## Crossover fields of an E channel and a 1/E channel

Two independent breakdown channels act on the same oxide under a constant, uniform field of magnitude $E>0$. Their lifetimes obey

$$\ln t_E = a-\gamma E,\qquad \ln t_I = b+\frac{G}{E},\qquad \gamma>0,\; G>0 .$$

The logarithms are natural, and each time is divided by 1 s before its logarithm is taken. The label $I$ marks the channel whose exponent contains the inverse field. A channel *dominates* when its rate is the larger of the two, which means that its lifetime is the shorter. Independence means that the rates add and that neither rate depends on the presence of the other channel.

### One site with two ways to fail

The model has one site and three states: intact (0), failed through the E channel (1) and failed through the 1/E channel (2). Three states are the fewest that record the cause of failure, since one intact state and two distinguishable outcomes are needed. Both failed states are permanent. With rates $k_E=1/t_E$ and $k_I=1/t_I$, constant in time at fixed field, the probabilities obey

$$\dot p_0=-(k_E+k_I)\,p_0,\qquad \dot p_1=k_E\,p_0,\qquad \dot p_2=k_I\,p_0 .$$

The site starts intact, so $p_0(0)=1$. The first equation gives an exponential, and integrating the other two gives

$$p_0=e^{-(k_E+k_I)t},\qquad p_1=\frac{k_E}{k_E+k_I}\left(1-p_0\right),\qquad p_2=\frac{k_I}{k_E+k_I}\left(1-p_0\right).$$

The mean lifetime is the integral of $p_0$ over all times,

$$t_{\rm tot}=\int_0^\infty p_0\,dt=\frac{1}{k_E+k_I}.$$

The fraction of failures that eventually occur through the 1/E channel is

$$P_I=\frac{k_I}{k_E+k_I}=\frac{1}{1+e^{D(E)}},\qquad D(E)=\ln\frac{t_I}{t_E}=\gamma E+\frac{G}{E}-(a-b).$$

Dominance of the 1/E channel is therefore the same statement as $D<0$, and the same as $P_I>1/2$. A crossover field is a field at which each channel causes half of the failures.

### The crossover fields

Setting $D=0$ and multiplying by $E$ gives

$$\gamma E^2-(a-b)E+G=0,$$

with the roots

$$E_\pm=\frac{(a-b)\pm\sqrt{(a-b)^2-4\gamma G}}{2\gamma}.$$

Their sum is $(a-b)/\gamma$ and their product is $G/\gamma$. Because the product is positive, real roots have equal signs, and the sign is that of $a-b$. Two distinct positive crossover fields exist if and only if

$$a-b>2\sqrt{\gamma G}.$$

Sum and product of the roots also factorise the logarithmic ratio of lifetimes:

$$D(E)=\frac{\gamma\,(E-E_-)(E-E_+)}{E}.$$

For $E>0$ this is negative between the roots and positive outside them. The 1/E channel dominates for $E_-<E<E_+$ and nowhere else; the E channel dominates at lower and at higher fields.

The remaining cases follow from the minimum of $D$. The derivative $\gamma-G/E^2$ vanishes at

$$E_*=\sqrt{G/\gamma}=\sqrt{E_-E_+},\qquad D(E_*)=2\sqrt{\gamma G}-(a-b).$$

If $a-b=2\sqrt{\gamma G}$, the two lifetimes touch at $E_*$ and the 1/E channel dominates at no field. If $a-b<2\sqrt{\gamma G}$, then $D>0$ at every positive field and the E channel dominates throughout.

### Rates for a model oxide

The numbers refer to a model SiO₂ layer of thickness $d=$ 9 nm at 298.15 K, with fields from 5 to 12 MV/cm. For the E channel, a barrier $\Delta H$ is lowered linearly by the field and crossed at an Arrhenius rate:

$$k_E=\frac{1}{\tau_E}\exp\left(-\frac{\Delta H-e\ell E}{k_BT}\right).$$

Here $e$ is the elementary charge and $\ell$ is an effective length, so that $e\ell$ plays the part of a dipole moment along the field. For the 1/E channel the rate is postulated as

$$k_I=\frac{1}{\tau_I}\exp\left(-\frac{G}{E}\right).$$

Taking the logarithms of the inverse rates identifies the constants:

$$\gamma=\frac{e\ell}{k_BT},\qquad a=\ln\frac{\tau_E}{1\,{\rm s}}+\frac{\Delta H}{k_BT},\qquad b=\ln\frac{\tau_I}{1\,{\rm s}},$$

$$a-b=\ln\frac{\tau_E}{\tau_I}+\frac{\Delta H}{k_BT}.$$

The assumed parameters are:

- barrier $\Delta H$ = 2.05 eV;
- effective length $\ell$ = 10 Å;
- time prefactors $\tau_E$ = 10⁻¹³ s and $\tau_I$ = 10⁻¹¹ s;
- field constant $G$ = 350 MV/cm.

The barrier vanishes at $\Delta H/(e\ell)$ = 20.5 MV/cm, which lies above the field range, so the barrier stays positive throughout it.

These inputs give $\gamma$ = 3.892 cm/MV, $a$ = 49.86, $b$ = −25.33 and $a-b$ = 75.18. The threshold $2\sqrt{\gamma G}$ is 73.82, which is smaller than $a-b$, so two crossover fields exist:

- $E_-$ = 7.825 MV/cm;
- $E_+$ = 11.49 MV/cm.

Both lie inside the field range. With $V=Ed$ for the potential drop across the oxide alone, they correspond to 7.04 V and 10.3 V.

The table evaluates the site's solution at the ends of the range, at the crossovers and at $E_*$.

| Field | $E$ (MV/cm) | $t_E$ (s) | $t_I$ (s) | $t_{\rm tot}$ (s) | $P_I$ |
|---|---|---|---|---|---|
| lower end | 5 | 1.59 × 10¹³ | 2.52 × 10¹⁹ | 1.59 × 10¹³ | 6.31 × 10⁻⁷ |
| $E_-$ | 7.83 | 2.66 × 10⁸ | 2.66 × 10⁸ | 1.33 × 10⁸ | 0.500 |
| $E_*$ | 9.48 | 4.20 × 10⁵ | 1.07 × 10⁵ | 8.52 × 10⁴ | 0.797 |
| $E_+$ | 11.5 | 169 | 169 | 84.4 | 0.500 |
| upper end | 12 | 23.3 | 46.4 | 15.5 | 0.334 |

The share of the 1/E channel rises through one half at $E_-$, peaks at $E_*$ and falls through one half at $E_+$. Its peak value is

$$P_I(E_*)=\frac{1}{1+\exp\left[2\sqrt{\gamma G}-(a-b)\right]},$$

so even at its strongest the 1/E channel leaves a fraction 0.203 of the failures to the E channel.

### When the window opens

The condition $a-b>2\sqrt{\gamma G}$ becomes a condition on the barrier, with the other parameters held fixed:

$$\Delta H>\Delta H_c=k_BT\left[2\sqrt{\gamma G}-\ln\frac{\tau_E}{\tau_I}\right].$$

In the model $\Delta H_c$ = 2.015 eV. A higher barrier slows the E channel and widens the window, whose width is

$$E_+-E_-=\frac{\sqrt{(a-b)^2-4\gamma G}}{\gamma}.$$

The upper crossover reaches the upper end of the field range, $E_{\max}$, when $D(E_{\max})=0$, that is, at

$$\Delta H_{\max}=k_BT\left[\gamma E_{\max}+\frac{G}{E_{\max}}-\ln\frac{\tau_E}{\tau_I}\right].$$

This equals 2.068 eV. At the lower end of the range the sum $\gamma E+G/E$ is larger than at the upper end, so the lower crossover is still inside the range at this barrier. Both crossovers are therefore inside the range for $\Delta H_c<\Delta H<\Delta H_{\max}$, an interval of 52.8 meV. The assumed barrier lies in it.

The opening of the window with rising barrier is shown by the share $P_I$ plotted against the field for three barriers: one below $\Delta H_c$, the assumed 2.05 eV, and one above $\Delta H_{\max}$. The temperature is 298.15 K, and $\ell$, $\tau_E$, $\tau_I$ and $G$ keep their assumed values. The lowest curve stays below one half, the middle one crosses it twice, and the highest one crosses it only once, because its upper crossover lies beyond the field range.

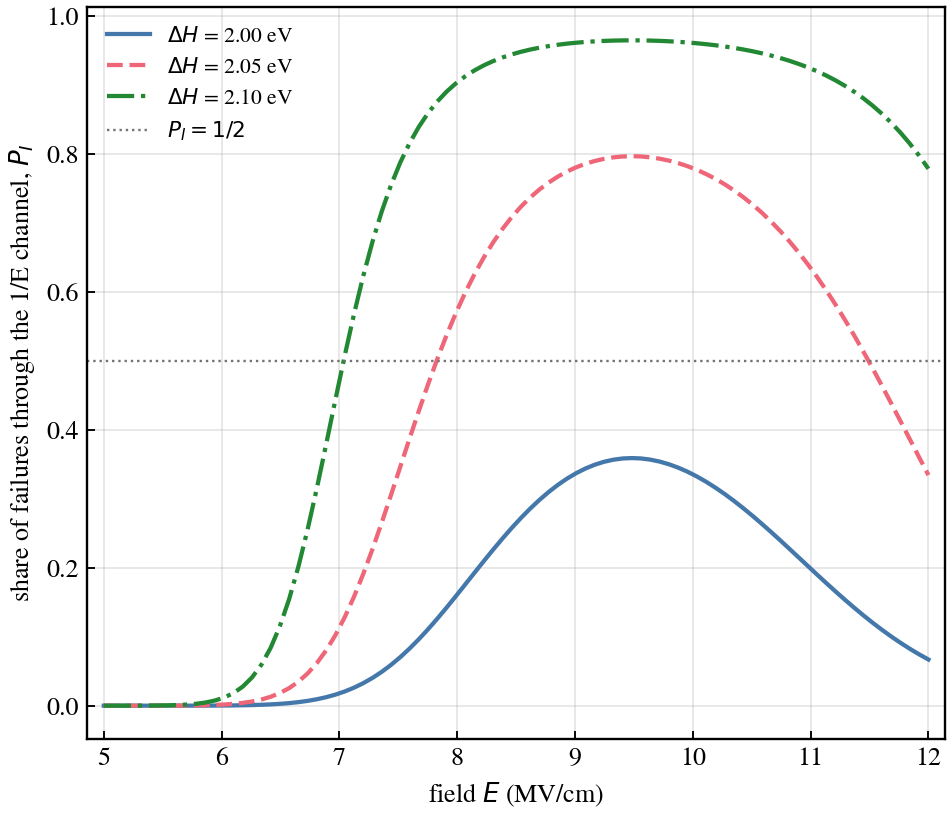

### Combined lifetime and extrapolation

The larger rate is at least half of the sum of the rates and less than the whole sum. Hence

$$\tfrac12\min(t_E,t_I)\le t_{\rm tot}<\min(t_E,t_I).$$

Equality on the left holds at a crossover, where $t_E=t_I$. Replacing the combined lifetime by the shorter of the two single-channel lifetimes thus overestimates it by at most a factor of 2.

Extending the 1/E law below $E_-$ has no such bound. The overestimate is

$$\frac{t_I}{t_{\rm tot}}=1+e^{D(E)},$$

and it grows without limit as $E\to0$, because $D$ then diverges as $G/E$. At the lower end of the model's field range it is a factor of 1.59 × 10⁶.

The local field acceleration is the average of the two single-channel slopes, weighted by the shares of failures:

$$\alpha(E)=-\frac{d\ln t_{\rm tot}}{dE}=(1-P_I)\,\gamma+P_I\,\frac{G}{E^2}.$$

At a crossover both weights are one half. With $G=\gamma E_-E_+$ this gives

$$\alpha(E_-)=\frac{\gamma}{2}\left(1+\frac{E_+}{E_-}\right),\qquad \alpha(E_+)=\frac{\gamma}{2}\left(1+\frac{E_-}{E_+}\right).$$

The first value exceeds $\gamma$ and the second lies below it. In the model they are 4.80 and 3.27 cm/MV. At $E_*$ the two single-channel slopes are equal, so $\alpha(E_*)=\gamma$ whatever the shares. A slope equal to $\gamma$ at one field therefore does not show that the E channel dominates there: at $E_*$ the 1/E channel does.

### Comparison with the general statement

The general statement contains four constants: real $a$ and $b$, and positive $\gamma$ and $G$. The single site reproduces any such set at a given temperature. The length $\ell$ sets $\gamma$, the prefactor $\tau_I$ sets $b$, and $G$ enters directly. For any finite field range $\Delta H$ can be chosen large enough to keep the barrier positive, after which $\tau_E$ sets $a$. The model's condition $P_I=1/2$ is then identical to the general condition $t_E=t_I$, and its solutions are the same $E_\pm$.

The result also carries over to an oxide of $N$ identical, independent sites that fails when its first site fails. The probability that all sites are intact is $e^{-N(k_E+k_I)t}$, so both channel rates are multiplied by $N$. Both $a$ and $b$ decrease by $\ln N$, while $a-b$, $\gamma$ and $G$ stay the same. The lifetime falls by the factor $N$, and the crossover fields and the shares $P_I$ do not change.